Take an electron on a ring of sixteen sites, joined in pairs to make eight cells. Inside a cell it hops with strength $t_1$, and between cells with strength $t_2$. The ring is half filled, the electrons do not interact, and the temperature is zero. How does the electron find out that it lives on a ring and not on an endless chain? Short excursions tell it nothing, since a hop out and a hop back look the same in both. Only a path that goes all the way round and closes on itself is new. The energy per cell of the ring therefore differs from that of the endless chain by a sum over such laps. They are terms in a quantum sum over paths, not journeys that one could time.

To count the laps, put a marker on the track. Let the hop that closes the ring carry a phase of $s$ turns, as a magnetic flux through the ring would produce. An electron that makes $m$ net laps collects the phase $m$ times. Its clockwise and anticlockwise versions together contribute in proportion to $\cos(2\pi m s)$. The energy difference, called the energy error below, is then

$$\frac{\Delta E(s)}{\Delta E(0)} = A_1\cos 2\pi s + A_2\cos 4\pi s + A_3\cos 6\pi s+\dots,$$

where $A_m$ is the share of the $m$-lap paths. For this ring all the shares are positive, and they add up to 1.

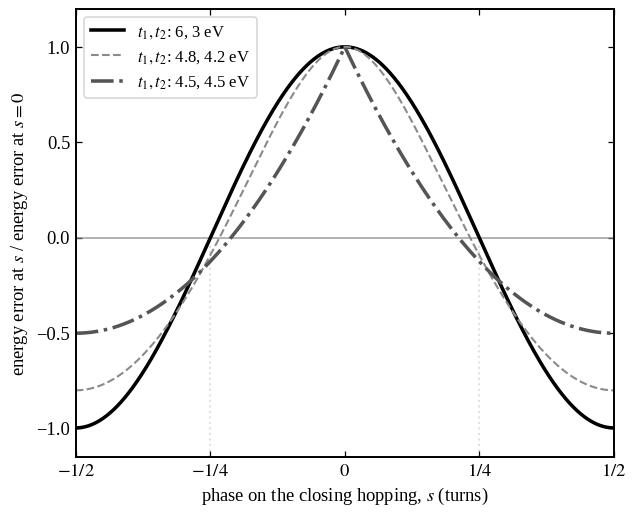

Begin with the black curve. Here the electron must cross eight weak links to complete one lap, and eight more to complete a second. Each weak link costs a factor $t_2/t_1=1/2$, so the second lap is suppressed by at least $2^8=256$. One lap is all that counts, and the curve is a single cosine to the eye.

Now let the links become more alike, and follow the electron to the right edge of the figure, $s=1/2$. There each lap reverses the sign of its contribution: odd laps count negatively, even laps positively. Adding the heights at $s=0$ and $s=1/2$ cancels the odd laps, and half of that sum is the share of the even ones. For the dashed curve this gives $(1-0.8)/2=0.1$.

Which even laps are these? The dotted guide at $s=1/4$ helps to decide. One lap now contributes nothing, as does any odd number, while two laps enter with a minus sign and four with a plus sign. The dashed curve passes roughly 0.1 below zero here, so nearly the whole even share comes from electrons that go round twice.

With equal hoppings there is no weak link left and the energy gap of the endless chain is closed. The shares then fall only as about $1/m^2$. Even laps should make up a quarter of the total, because $\sum 1/(2k)^2$ is a quarter of $\sum 1/m^2$. Test this with the right-hand end of the dash-dotted curve and the same arithmetic. The long journeys also leave their mark at the top of the figure: compare the shapes of the three maxima. A few cosines can only make a rounded summit; the one that is not rounded needs laps without end.

The even share has a second meaning. An electron that goes twice round eight cells has walked past sixteen, just as if it had gone once round a ring of double length. For independent electrons this correspondence is exact: averaging the energies per cell at $s=0$ and $s=1/2$ gives the energy per cell of the sixteen-cell ring without a phase. The even share is therefore the factor by which the error at $s=0$ changes when the ring is doubled. Doubling reduces it about tenfold for the dashed curve, but only about fourfold for equal hoppings. For the black curve the remainder is too small to read from the plot.

The vertical scale compares shapes, not sizes. Before division by their values at $s=0$, the errors there are 1.1, 58 and 148 meV per cell, in the order of the legend. As the weak links strengthen at a fixed sum of the hoppings, the electron's first lap matters more, and the later laps gain on it.